Ripple-free torque and synchronous speed of a three-phase capacitance micromotor

A variable-capacitance motor turns because its electrodes pull rotor teeth toward alignment. For three phases with sinusoidal capacitances and a matching sinusoidal drive, the torque depends on the rotor angle and the time through a single phase difference. A rotor locked to the drive therefore feels a constant torque. The derivation below gives this torque, the locked speed, the largest load and the stability of the locked state.

1. Premises and conventions

The rotor angle θ is positive counterclockwise, and a positive torque T acts toward increasing θ. The phases are numbered j = 0, 1, 2, and φ_j = 2πj/3.

(a) The rotor is held at zero potential. Each phase couples to the rotor alone, so its charge is q_j = C_j V_j, with no mutual capacitance between phases.

(b) The fields are quasi-static, and the capacitors are lossless. V_j is the voltage at the electrode itself.

(c) The phase capacitances are

C_j(θ) = C_a + C_1 cos(nθ − φ_j),  C_a > C_1 > 0.  (1)

Here n is the number of rotor teeth, and C_1 is half the difference between the largest and the smallest capacitance of a phase.

(d) The phase voltages, with peak amplitude V and angular frequency ω > 0, are

V_j(t) = V cos(ωt − 2φ_j) = V cos(ωt − 4πj/3).  (2)

The phase shifts in (1) follow from a concrete layout. Take eight rotor teeth, so that the tooth pitch is π/4, and twelve identical, evenly spaced stator poles. Let phase j consist of the four poles at the angles πj/3 + πm/2, with m = 0, 1, 2, 3. The three phases together then occupy each of the twelve positions once. The four poles of one phase are spaced by π/2, which is two tooth pitches, so they see the same tooth alignment and their capacitances add in phase. If θ is the angle of the centre of one tooth, the first harmonic of the capacitance of phase j is proportional to

cos[8(θ − πj/3)] = cos(8θ − 8πj/3) = cos(8θ − 2πj/3),

because 8πj/3 and 2πj/3 differ by the whole multiple 2πj of a turn. This is (1) with n = 8.

2. Torque from the energy balance

The sources deliver the power

Σ_j V_j dq_j/dt = Σ_j [V_j² (dC_j/dθ)(dθ/dt) + C_j V_j dV_j/dt].

The stored energy W = ½ Σ_j C_j V_j² changes at the rate

dW/dt = Σ_j [½ V_j² (dC_j/dθ)(dθ/dt) + C_j V_j dV_j/dt].

By premise (b), the difference between the two is the mechanical power T dθ/dt. The terms with dV_j/dt cancel. Since the balance holds for any rotor velocity, and the quasi-static torque does not depend on that velocity,

T = ½ Σ_j V_j² dC_j/dθ.  (3)

The derivative of (1) is dC_j/dθ = −n C_1 sin(nθ − φ_j), so

T = −½ n C_1 Σ_j V_j² sin(nθ − φ_j).  (4)

3. The sum over the phases

The square of (2) is

V_j² = ½V² [1 + cos(2ωt − 4φ_j)].

Since 4φ_j = φ_j + 3φ_j and 3φ_j = 2πj, the shift 4φ_j may be replaced by φ_j:

V_j² = ½V² [1 + cos(2ωt − φ_j)].  (5)

The squared voltages thus have the same phase order as the capacitances.

One identity is needed. For an integer m let z = exp(2πim/3), so that z³ = 1. If m is not a multiple of 3, then z ≠ 1 and

1 + z + z² = (z³ − 1)/(z − 1) = 0.

If m is a multiple of 3, the sum is 3. Taking real and imaginary parts after multiplication by a phase factor shows that, for any angle x,

Σ_j sin(x − mφ_j) = 0 if m is not a multiple of 3, and 3 sin x if it is.  (6)

The same holds with cosines in place of sines.

Write a = nθ and b = 2ωt. Insertion of (5) in (4) gives

T = −¼ n C_1 V² [Σ_j sin(a − φ_j) + Σ_j sin(a − φ_j) cos(b − φ_j)].

The first sum vanishes by (6) with m = 1. In the second, the product formula gives

sin(a − φ_j) cos(b − φ_j) = ½ sin(a + b − 2φ_j) + ½ sin(a − b).

The first term on the right sums to zero by (6) with m = 2. The second is the same for each phase and sums to (3/2) sin(a − b). Therefore

T = −(3/8) n C_1 V² sin(nθ − 2ωt).  (7)

The stored energy provides a second route. The same identities give

W = ¾ C_a V² + (3/8) C_1 V² cos(nθ − 2ωt).  (8)

By (3), the torque is the derivative of W with respect to θ at fixed voltages, hence at fixed t. Differentiating (8) returns (7).

4. Synchronous speed and constant torque

Let the rotor turn uniformly with angular velocity Ω. The argument of the sine in (7) is then (nΩ − 2ω)t plus a constant. If nΩ ≠ 2ω, the torque averages to zero over the period 2π/|nΩ − 2ω|. A nonzero mean torque at uniform speed therefore requires

Ω = 2ω/n.  (9)

The factor 2 comes from the squared voltage in (5), whose alternating part has twice the drive frequency.

In the locked state, write

nθ = 2ωt − δ,  (10)

where the constant load angle δ measures how far the rotor lags, in units in which one tooth pitch is 2π. Equation (7) becomes

T = T_p sin δ,  T_p = (3/8) n C_1 V².  (11)

Time has dropped out: the torque has no ripple. In terms of the root-mean-square voltage V_rms = V/√2, the amplitude is T_p = ¾ n C_1 V_rms².

The energy flow is steady as well. With (10), the stored energy (8) is constant, so the total source power equals the mechanical power at each instant:

P = TΩ = ¾ ω C_1 V² sin δ.  (12)

The direction of rotation is set by the phase order. If the voltages are V cos(ωt − φ_j) instead of (2), the squared voltages contain cos(2ωt − 2φ_j) = cos(2ωt + φ_j). In the product formula, the surviving term is then ½ sin(a + b), and

T = −(3/8) n C_1 V² sin(nθ + 2ωt).

The synchronous velocity becomes −2ω/n, with the same torque amplitude.

5. Pull-out torque and stability

Let the rotor have moment of inertia J > 0, viscous drag coefficient β > 0 and a constant load torque T_L ≥ 0 that opposes forward rotation. Its equation of motion is

J d²θ/dt² = T − β dθ/dt − T_L.

Now let δ in (10) vary with time. Then dθ/dt = (2ω − dδ/dt)/n and d²θ/dt² = −(d²δ/dt²)/n. Substitution and multiplication by −n give

J d²δ/dt² + β dδ/dt + n T_p sin δ = 2βω + n T_L.  (13)

For constant δ = δ_0 this reduces to

T_p sin δ_0 = βΩ + T_L.  (14)

A locked state exists if and only if the total opposing torque βΩ + T_L does not exceed T_p. Hence T_p is the pull-out torque, with drag counted as part of the load.

Below pull-out, (14) has two solutions between 0 and π, one on each side of π/2. To separate them, set δ = δ_0 + ε and keep terms linear in ε:

J d²ε/dt² + β dε/dt + (n T_p cos δ_0) ε = 0.

A trial solution exp(λt) gives Jλ² + βλ + n T_p cos δ_0 = 0. If cos δ_0 > 0, all three coefficients are positive, and both roots have negative real parts. If cos δ_0 < 0, the product of the roots is negative, so one root is real and positive. The stable locked state is therefore the one with δ_0 < π/2. At pull-out, δ_0 = π/2 and the linear restoring term vanishes.

6. The role of the sinusoidal capacitance

To see what premise (c) contributes, add C_2 cos[2(nθ − φ_j)] + C_3 cos[3(nθ − φ_j)] to (1). Equation (3) is linear in the capacitances, so each term adds its own torque.

For the second harmonic, the constant part of V_j² contributes nothing, by (6) with m = 2. The alternating part contains

sin(2a − 2φ_j) cos(b − φ_j) = ½ sin(2a + b − 3φ_j) + ½ sin(2a − b − φ_j).

The first term sums to (3/2) sin(2a + b), and the second to zero. The added torque is

T_2 = −¾ n C_2 V² sin(2nθ + 2ωt).

For the third harmonic, 3φ_j is a whole number of turns, so the capacitance term is the same in each phase. With Σ_j V_j² = (3/2)V², the added torque is

T_3 = −(9/4) n C_3 V² sin(3nθ).

On the uniform motion (10), the two sines become sin(6ωt − 2δ) and sin(6ωt − 3δ). Both harmonics thus produce ripple at angular frequency 6ω, with zero mean. Relative to T_p, the ripple amplitudes are 2|C_2|/C_1 and 6|C_3|/C_1. The constant torque (11) thus rests on the sinusoidal form (1) as well as on the three-phase drive.

7. Numerical illustration: a polysilicon side-drive rotor with eight teeth

Consider a model polysilicon rotor with n = 8 and the twelve-pole layout of Section 1. The drive has peak amplitude V = 100 V and frequency ω/2π = 400 Hz. The capacitance amplitude is assumed to be C_1 = 0.4 fF, the drag coefficient β = 2 fN m s, and the constant load torque T_L = 4 pN m. The results belong to this model.

Speed. Equation (9) gives Ω = 628 rad/s, or 100 revolutions per second.

Pull-out torque. Equation (11) gives T_p = 12 pN m.

Load angle. The drag torque is βΩ = 1.26 pN m, so the total opposing torque is 5.26 pN m. This is below T_p, and a locked state exists. The stable solution of (14) is δ_0 = 26.0°. The corresponding mechanical lag of the rotor is δ_0/n = 3.25°.

Power. The sources deliver P = 3.30 nW, in accordance with (12).

Smallest voltage. At the same speed and load, setting T_p equal to βΩ + T_L gives the smallest peak amplitude that permits a locked state:

V_min = √[8(βΩ + T_L)/(3 n C_1)] = 66.2 V.

How much room does the drive voltage leave before the rotor loses step? The plot shows the torque (11) against the load angle δ at V = 100 V and at V_min, with the opposing torque βΩ + T_L as a horizontal line; n, C_1, the drive frequency, the drag coefficient and the load torque keep the values above. At the higher voltage the curve crosses the line twice, and the left crossing is the stable locked state, while at V_min the two crossings have merged at the crest and no reserve of torque remains.

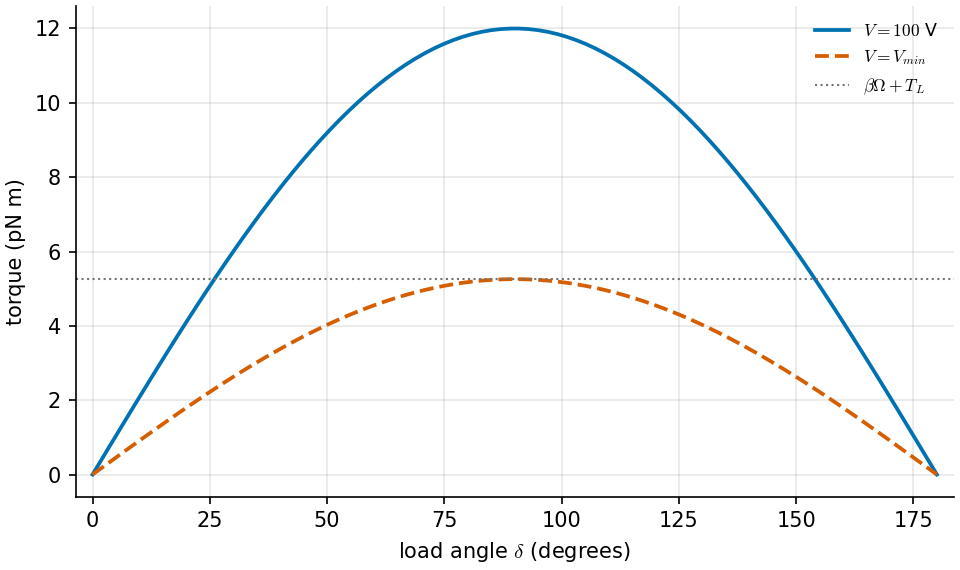

